# How an implantation sheath grows after a voltage step

Dear colleague,

A wafer in a plasma is pulled suddenly to a large negative voltage, and you want to know how far its sheath reaches at a time $t$ into the pulse. The answer derived below is

$$s(t)=s_0\left(1+\tfrac23\,\omega_{pi}t\right)^{1/3}.$$

Here $s_0$ is the thickness of the sheath before the ions move, and $\omega_{pi}$ is the ion plasma frequency. Six problems lead to this law, to its limits, and to $\mathrm{BF_2^+}$ doping of silicon.

**Premises and conventions.** I use SI units.

- The geometry is planar. The plasma has uniform density $n_0$ and contains one species of singly charged positive ion, of mass $M$. The ions are cold and at rest until the sheath reaches them.
- The wafer surface sits at $-V_0$ relative to the plasma, with $V_0>0$ constant after the step. The step is so fast that no ion moves during it, while the electrons have time to leave.
- The sheath contains no electrons, including secondary ones, and no collisions.
- The coordinate $x$ runs from the sheath edge, $x=0$, to the wafer, $x=s$. The positive quantity $U(x)$ is the potential drop from the edge to $x$, so $U(0)=0$ and $U(s)=V_0$. The field vanishes at the edge, $U'(0)=0$.

With the electrostatic potential equal to $-U$, Poisson's equation for ion density $n$ reads $U''=en/\varepsilon_0$. Two abbreviations serve throughout:

$$u_0=\sqrt{\frac{2e}{M}V_0},\qquad \omega_{pi}=\sqrt{\frac{e^2n_0}{\varepsilon_0M}} .$$

## Problem 1. The matrix sheath

The electrons have left and the ions have not moved. Find the thickness $s_0$ of the layer that carries the voltage $V_0$, and relate it to $u_0$ and $\omega_{pi}$.

**Solution.** The ion density in the layer is still $n_0$, so $U''=en_0/\varepsilon_0$. Two integrations with $U(0)=U'(0)=0$ give

$$U(x)=\frac{en_0x^2}{2\varepsilon_0}.$$

Setting $U(s_0)=V_0$ yields

$$s_0=\sqrt{\frac{2\varepsilon_0V_0}{en_0}} .$$

Dividing $u_0$ by this thickness removes the voltage:

$$\frac{u_0}{s_0}=\sqrt{\frac{2e}{M}V_0\,\frac{en_0}{2\varepsilon_0V_0}}=\omega_{pi}.$$

Thus an ion with the full speed $u_0$ would cross the matrix thickness in the time $1/\omega_{pi}$. This identity later turns a ratio of speed and length into the plasma frequency.

## Problem 2. The current that a sheath of given thickness carries

Hold the thickness $s$ fixed and let a steady ion current density $J$ flow to the wafer. The ions start from the edge with zero speed. Find $J$, the profile $U(x)$, and the time an ion needs to cross.

**Solution.** Energy conservation gives the ion speed $v=\sqrt{2eU/M}$. Steady flow gives $n=J/(ev)$. Poisson's equation becomes

$$U''=K\,U^{-1/2},\qquad K=\frac{J}{\varepsilon_0}\sqrt{\frac{M}{2e}} .$$

Multiply by $U'$ and integrate from the edge, where $U$ and $U'$ vanish:

$$\tfrac14U'^2=K\,U^{1/2},\qquad U^{-1/4}U'=2\sqrt K .$$

A second integration gives $\tfrac43U^{3/4}=2\sqrt K\,x$. At the wafer this means $K=(4/9)\,V_0^{3/2}/s^2$, hence Child's law:

$$J(s)=\frac49\,\varepsilon_0\sqrt{\frac{2e}{M}}\,\frac{V_0^{3/2}}{s^2},\qquad U(x)=V_0\left(\frac xs\right)^{4/3}.$$

The speed is therefore $v=u_0(x/s)^{2/3}$, and the crossing time is

$$t_c=\int_0^s\frac{dx}{v}=\frac{1}{u_0}\int_0^s\left(\frac sx\right)^{2/3}dx=\frac{3}{u_0}s.$$

For the next step, write Child's law in matrix-sheath units. Problem 1 gives $\varepsilon_0V_0=en_0s_0^2/2$, so

$$J(s)=\frac29\,en_0u_0\left(\frac{s_0}{s}\right)^2 .$$

## Problem 3. The ledger at the moving edge

The edge now retreats from the wafer into the plasma at speed $ds/dt$. Find the equation of motion of the edge when the sheath is quasi-static and no ions flow toward the edge from the plasma.

**Solution.** Let $N$ be the number of ions in the sheath per unit area. In a time $dt$ the edge uncovers $n_0\,ds$ ions per unit area, and the wafer removes $J_w\,dt/e$, where $J_w$ is the ion current density at its surface. Therefore

$$\frac{dN}{dt}=n_0\frac{ds}{dt}-\frac{J_w}{e}.$$

The ions at the edge are at rest in the laboratory. Their supply comes from the motion of the edge past them.

The quasi-static premise has two parts. The wafer current is Child's current for the momentary thickness, $J_w=J(s)$, and the storage term $dN/dt$ is dropped. What the edge uncovers then equals what the wafer receives:

$$en_0\frac{ds}{dt}=J(s)\quad\Longrightarrow\quad \frac{ds}{dt}=\frac29\,u_0\left(\frac{s_0}{s}\right)^2 .$$

The edge slows as the sheath thickens, because a thicker sheath carries less current at the same voltage.

## Problem 4. The cube root

Solve this equation with $s=s_0$ at $t=0$. Extract the current at the wafer and the behaviour at early and late times.

**Solution.** Separate the variables:

$$s^2\,ds=\frac29\,s_0^2u_0\,dt\quad\Longrightarrow\quad s^3=s_0^3+\frac23\,s_0^2u_0t .$$

Divide by $s_0^3$ and use $u_0/s_0=\omega_{pi}$ from Problem 1:

$$\boxed{\,s(t)=s_0\left(1+\tfrac23\,\omega_{pi}t\right)^{1/3}}$$

Inserting this into Child's law gives the current pulse:

$$J(t)=\frac29\,\frac{en_0u_0}{\left(1+\frac23\omega_{pi}t\right)^{2/3}} .$$

For $\omega_{pi}t\ll1$ the growth is linear, $s\simeq s_0(1+\tfrac29\omega_{pi}t)$. For $\omega_{pi}t\gg1$ the term $s_0^3$ is small beside $\tfrac23s_0^2u_0t$, and

$$s\simeq\left(\tfrac23\,s_0^2u_0t\right)^{1/3}\propto V_0^{1/2}\,n_0^{-1/3}\,M^{-1/6}\,t^{1/3}.$$

In this limit of the model, a factor in the pulse length multiplies the thickness by the cube root of that factor, while the same factor in the voltage multiplies it by the square root.

## Problem 5. What the two omissions cost

Problem 3 dropped the storage term and the inflow of ions from the plasma. Measure each against the term that was kept. For the inflow, let ions arrive at the edge with density $n_0$ and the Bohm speed $u_B=\sqrt{T_e/M}$, where $T_e$ is the electron temperature in energy units. Then solve the equation with the inflow included.

**Solution.** *Storage.* Gauss's law gives the ion content of a Child sheath from the field at the wafer, $U'(s)=(4/3)(V_0/s)$:

$$N=\frac{\varepsilon_0}{e}\,U'(s)=\frac23\,n_0\frac{s_0^2}{s}.$$

Its rate of change is $-\tfrac23n_0(s_0/s)^2\,ds/dt$. Relative to the uncovering rate $n_0\,ds/dt$, its magnitude is

$$\eta=\frac23\left(\frac{s_0}{s}\right)^2 .$$

The same number follows from the crossing time: $t_c\,(ds/dt)/s=\eta$. So $\eta$ is also the relative growth of the sheath during one ion crossing, evaluated at the momentary growth rate. The quasi-static premise needs $\eta\ll1$. At $t=0$ the ratio $\eta$ is 0.667, so the start of the curve is an extrapolation of the quasi-static model.

The start also has a mismatch in ion number. The matrix sheath holds $n_0s_0$ ions per unit area, whereas a Child sheath of equal thickness holds $\tfrac23n_0s_0$. Taking $s=s_0$ as the starting value for Child flow leaves the difference of the two out of the account.

*Inflow.* The ratio of the omitted supply $n_0u_B$ to the uncovering rate is

$$\beta=\frac{u_B}{ds/dt}=\frac92\,\frac{u_B}{u_0}\left(\frac{s}{s_0}\right)^2 .$$

As the sheath grows, $\eta$ falls and $\beta$ rises. Their product stays fixed:

$$\eta\beta=\frac{3u_B}{u_0}=3\sqrt{\frac12\,\frac{T_e}{eV_0}} .$$

The larger of the two is therefore never below $\sqrt{3u_B/u_0}$. If $u_0\ge\tfrac{27}{4}u_B$, so that $s_*\ge s_0$ below, the growing sheath reaches this bound where $\eta=\beta$, which happens at

$$\left(\frac{s_*}{s_0}\right)^2=\frac23\sqrt{\frac{u_0}{3u_B}},\qquad t_*=\frac{3}{2\omega_{pi}}\left[\left(\frac{s_*}{s_0}\right)^3-1\right].$$

Neither the density nor the ion mass enters the bound. Raising the ratio $eV_0/T_e$ lowers it.

*With inflow.* Keep Child's law with zero entry speed and add the arriving ions to the supply:

$$n_0\left(\frac{ds}{dt}+u_B\right)=\frac{J(s)}{e}\quad\Longrightarrow\quad\frac{ds}{dt}=u_B\left(\frac{s_c^2}{s^2}-1\right),\qquad s_c=s_0\sqrt{\frac{2u_0}{9u_B}} .$$

For $s_0<s_c$ the sheath grows toward the steady thickness $s_c$. With $y=s/s_c$ and $y_0=s_0/s_c$, separation of variables gives

$$\left(\operatorname{artanh}y-y\right)-\left(\operatorname{artanh}y_0-y_0\right)=\frac{u_Bt}{s_c}.$$

At every thickness the edge is slower than without inflow. It reaches a given thickness later, so the cube-root law overestimates $s$ for all $t>0$ relative to this equation.

## Problem 6. $\mathrm{BF_2^+}$ doping of silicon

A silicon wafer is pulsed to $V_0=$ 2000 V below the plasma. All ions are $\mathrm{BF_2^+}$ with $M=$ 49 amu. Assume a plasma density $n_0=$ 10¹⁰ $\mathrm{cm^{-3}}$ and an electron temperature $T_e=$ 2 eV. Treat the wafer as an equipotential. Find the sheath thickness and current during a pulse of 10⁻⁶ s, judge the two omissions, and find the ion energy and the ion count per pulse.

**Solution.** The basic scales of this model plasma are:

- matrix thickness $s_0=$ 0.470 cm,
- ion plasma frequency $\omega_{pi}=$ 1.89 × 10⁷ $\mathrm{s^{-1}}$,
- full ion speed $u_0=$ 8.87 × 10⁴ m/s,
- Bohm speed $u_B=$ 1980 m/s.

The cube-root law and Child's law then give the first columns of the table. The last column solves the equation with inflow.

| $t$ (s) | $s$ (cm) | $J$ ($\mathrm{A/m^2}$) | $\eta$ | $\beta$ | $s$ with inflow (cm) |
|---|---|---|---|---|---|
| 10⁻⁷ | 0.617 | 18.4 | 0.387 | 0.173 | 0.601 |
| 3 × 10⁻⁷ | 0.792 | 11.1 | 0.235 | 0.285 | 0.751 |
| 10⁻⁶ | 1.12 | 5.55 | 0.117 | 0.573 | 1.00 |

*The omissions.* In the first row storage is the larger omission, and in the last row inflow is. They balance at $t_*=$ 2.49 × 10⁻⁷ s, where both equal 0.259. At this voltage and assumed electron temperature, no choice of density or pulse length brings the larger one below that value. At the end of the pulse the cube-root thickness exceeds the solution with inflow by 12 percent. The steady thickness toward which the latter grows is $s_c=$ 1.48 cm.

The cube-root law climbs past the steady thickness $s_c$, while the solution with inflow bends over and approaches $s_c$ from below. Both thicknesses are plotted against the time $t$ after the step for $\mathrm{BF_2^+}$ ions at $V_0=$ 2000 V, $n_0=$ 10¹⁰ $\mathrm{cm^{-3}}$ and $T_e=$ 2 eV. The time axis extends beyond the pulse of 10⁻⁶ s, with the voltage held constant, so that the separation of the curves becomes plain.

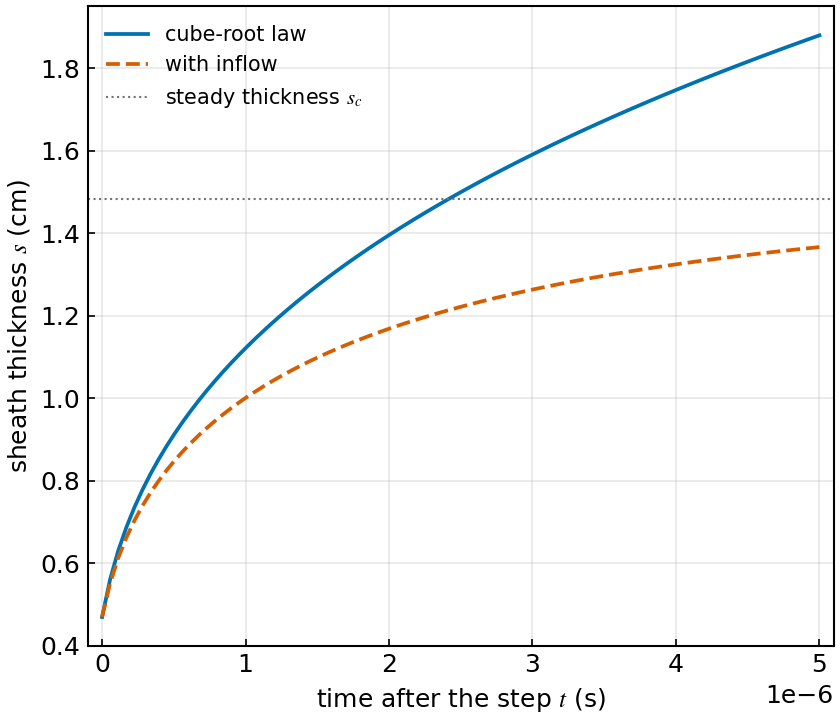

*Ion energy.* In the quasi-static sheath an ion that starts at rest at the edge reaches the wafer with $eV_0=$ 2000 eV. If internal motion of the ion is left out, its three atoms arrive with a common speed, and each carries a share of the energy proportional to its mass. With a boron mass of 11 amu, the boron atom brings 449 eV.

*Ion count.* Integrating Child's current over the pulse gives, by the equation of motion in Problem 3,

$$D_J=\frac1e\int_0^tJ\,dt'=n_0(s-s_0),$$

which is 6.52 × 10⁹ $\mathrm{cm^{-2}}$ here. Ion conservation offers a second count from the same $s(t)$. All $n_0s$ ions that once occupied the sheath region have reached the wafer, except those still in flight. With the Child content from Problem 5,

$$D_N=n_0s-N=n_0s\,(1-\eta),$$

which is 9.90 × 10⁹ $\mathrm{cm^{-2}}$. The difference,

$$D_N-D_J=n_0s_0\left(1-\frac23\,\frac{s_0}{s}\right),$$

consists of the matrix ions left out at the start and the ions released as the Child content shrinks. It tends to $n_0s_0$ as the sheath grows. When you convert pulses into dose, use $D_N$ if the count is to conserve ions within the cube-root model without inflow; it refers to the ions that have landed by the end of the pulse.